\section{One supercritical channel of gapped graphene}

\subsection{Channel and boundary rule}

Take one valley with gap $2\Delta\ge 0$ and an attractive charge of dimensionless strength $\beta$,
\begin{equation}
H=-i\hbar v(\sigma_x\partial_x+\sigma_y\partial_y)+\Delta\sigma_z-\frac{\hbar v\beta}{r}.
\end{equation}
With half-integer $j$ and $\psi=r^{-1/2}\left(Fe^{i(j-1/2)\varphi},\,iGe^{i(j+1/2)\varphi}\right)$, the equation $H\psi=E\psi$ becomes
\begin{equation}
\begin{aligned}
G'+\frac{j}{r}G&=\left(\frac{E-\Delta}{\hbar v}+\frac{\beta}{r}\right)F,\\
F'-\frac{j}{r}F&=-\left(\frac{E+\Delta}{\hbar v}+\frac{\beta}{r}\right)G.
\end{aligned}
\label{eq:radial}
\end{equation}
For $r\to0$ the $1/r$ terms dominate and give $F\sim r^{\pm ig}$ with $g=\sqrt{\beta^2-j^2}$. Let $\beta>|j|$, so that $g$ is real. Both waves are then bounded, and a boundary rule must fix their relative phase. The smallest model keeps one channel and these two waves, with
\begin{equation}
F\to A\sin\left(g\ln\frac{r}{r_0}\right)\qquad(r\to0).
\label{eq:rule}
\end{equation}
The length $r_0$ is the model's short-distance scale.

\subsection{The level at $-\Delta$}

At $E=-\Delta$ the second line of (\ref{eq:radial}) gives $G=(jF-rF')/\beta$. Inserting this in the first line, with $s=2\beta\Delta r/(\hbar v)$, yields
\begin{equation}
\left(s\frac{d}{ds}\right)^2F=(s-g^2)F,\qquad F=K_{2ig}(2\sqrt{s}),
\end{equation}
where the decaying solution has been taken. Its expansion is
\begin{equation}
K_{2ig}(2\sqrt s)=\mathrm{Re}\left[\Gamma(2ig)\,s^{-ig}\left(1+\frac{s}{1-2ig}+\dots\right)\right].
\label{eq:series}
\end{equation}
Matching the leading term to (\ref{eq:rule}) gives a bound level at $-\Delta$ when
\begin{equation}
\Delta_n=\frac{\hbar v}{2\beta r_0}\,e^{(\eta-\pi n)/g},\qquad \eta=\arg\Gamma(1+2ig),
\label{eq:gap}
\end{equation}
with integer $n$. The rule does not depend on $\Delta$, so the Hellmann--Feynman theorem gives $d(E+\Delta)/d\Delta=1+\langle\sigma_z\rangle>0$ for a bound level. Lowering $\Delta$ to $\Delta_n$ therefore brings the lowest level in the gap down to $-\Delta$.

\subsection{The resonances}

Now set $\Delta=0$, $k=E/(\hbar v)$, $u=F+iG$ and $w=F-iG$. Equations (\ref{eq:radial}) become
\begin{equation}
ru'=i(kr+\beta)u+jw,\qquad rw'=-i(kr+\beta)w+ju.
\end{equation}
The radial current is proportional to $|u|^2-|w|^2$, so $u\sim e^{ikr}$ is the outgoing wave. Eliminating $u$ and writing $\rho=-2ikr$, the outgoing solution is
\begin{equation}
w=\rho^{ig}e^{-\rho/2}\,U(1+ig-i\beta,\,1+2ig,\,\rho),
\end{equation}
with $U$ the Tricomi function. Its small-$\rho$ form and $F=(u+w)/2$ give, up to a common factor,
\begin{equation}
F\to a_+\rho^{ig}+a_-\rho^{-ig},\qquad
a_\pm=\frac{[j+i(\beta\pm g)]\,\Gamma(\mp2ig)}{\Gamma(1-i(\beta\pm g))}.
\end{equation}
Rule (\ref{eq:rule}) requires $(-2ikr_0)^{2ig}=-a_-/a_+$. The identities $|j+i(\beta\pm g)|^2=2\beta(\beta\pm g)$ and $|\Gamma(1+ix)|^2=\pi x/\sinh\pi x$ reduce the modulus of the right-hand side, and the solutions are
\begin{equation}
\begin{aligned}
E_n&=-\frac{\hbar v}{2r_0}\,e^{\phi/(2g)-\pi n/g}\,e^{i\theta},\qquad \phi=\arg\left(-\frac{a_-}{a_+}\right),\\
\theta&=\frac{1}{4g}\ln\frac{1-e^{-2\pi(\beta+g)}}{1-e^{-2\pi(\beta-g)}}>0,
\end{aligned}
\label{eq:res}
\end{equation}
with the principal value of $\phi$. For time dependence $e^{-iEt/\hbar}$ the width is $\Gamma_n=-2\,\mathrm{Im}\,E_n$. Hence, for $\theta<\pi/2$,
\begin{equation}
\frac{E_{n+1}}{E_n}=\frac{\Delta_{n+1}}{\Delta_n}=e^{-\pi/g},\qquad
\frac{\Gamma_n}{|\mathrm{Re}\,E_n|}=2\tan\theta .
\end{equation}
The width-to-energy ratio depends on neither $n$ nor $r_0$.

\subsection{Numbers and comparison}

Assume $\beta=1.2$, $\hbar v=0.66$ eV\,nm and $r_0=0.5$ nm for a model sheet, and take $j=1/2$. Then $g=1.09$, $e^{-\pi/g}=0.0561$, $\theta=0.161$ and $\Gamma_n/|\mathrm{Re}\,E_n|=0.324$.

To compare with a finite cutoff, replace (\ref{eq:rule}) by a wall, $F(r_0)=0$, with the charge acting at $r>r_0$. The threshold condition becomes $K_{2ig}(2\sqrt{s_0})=0$ with $s_0=2\beta\Delta r_0/(\hbar v)$. Its roots next to $\Delta_n$ are called $\Delta_n^{\mathrm w}$. All entries below are in meV.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $\Delta_n$ & $\Delta_n^{\mathrm w}$ & $-\mathrm{Re}\,E_n$ & $\Gamma_n$\\
\hline
1 & 39.45 & 40.47 & 22.85 & 7.404\\
2 & 2.215 & 2.218 & 1.283 & 0.4156\\
3 & 0.1243 & 0.1243 & 0.07203 & 0.02333\\
\hline
\end{tabular}
\end{center}

The wall shifts the first threshold by 2.59 per cent and the second by 0.140 per cent. The shift vanishes as $n\to\infty$, because the corrections in (\ref{eq:series}) are powers of $s_0$. The wall's resonances likewise approach (\ref{eq:res}) as $|k|r_0\to0$, where the outgoing $F$ at $r_0$ reduces to the same two waves.

The general statement for a cutoff $r_0$ is
\begin{equation}
|E_n|=C\,\frac{\hbar v\beta}{r_0}\,e^{-\pi n/g},\qquad \Gamma_n\propto|E_n|,
\end{equation}
with $C$ independent of $n$ at small energy. The two-wave model obeys it for every $n$, with $C=e^{\phi/(2g)}/(2\beta)=0.260$. The half-gaps $\Delta_n$ at which levels reach $-\Delta$ follow the same law with $C$ replaced by $e^{\eta/g}/(2\beta^2)=0.444$. Thus the threshold series of the gapped sheet and the resonance series of the gapless sheet share one ratio, $e^{-\pi/g}$, and differ in their prefactors.

The threshold half-gaps $\Delta_n$ of the gapped sheet are compared with the resonance energies $|E_n|$ of the gapless sheet as functions of $\beta$, for $n=1,2$ in the two-wave model with $j=1/2$, $\hbar v=0.66$ eV\,nm and $r_0=0.5$ nm held fixed. At each $\beta$ the logarithmic spacing between $n=1$ and $n=2$ is the same in both series, and it shrinks as $\beta$ grows. Throughout the plotted range $\Delta_n$ lies above $|E_n|$, by a factor that falls with increasing $\beta$.

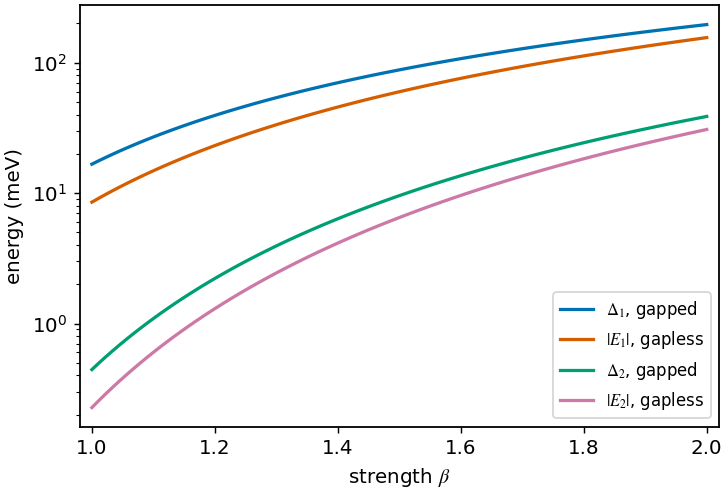

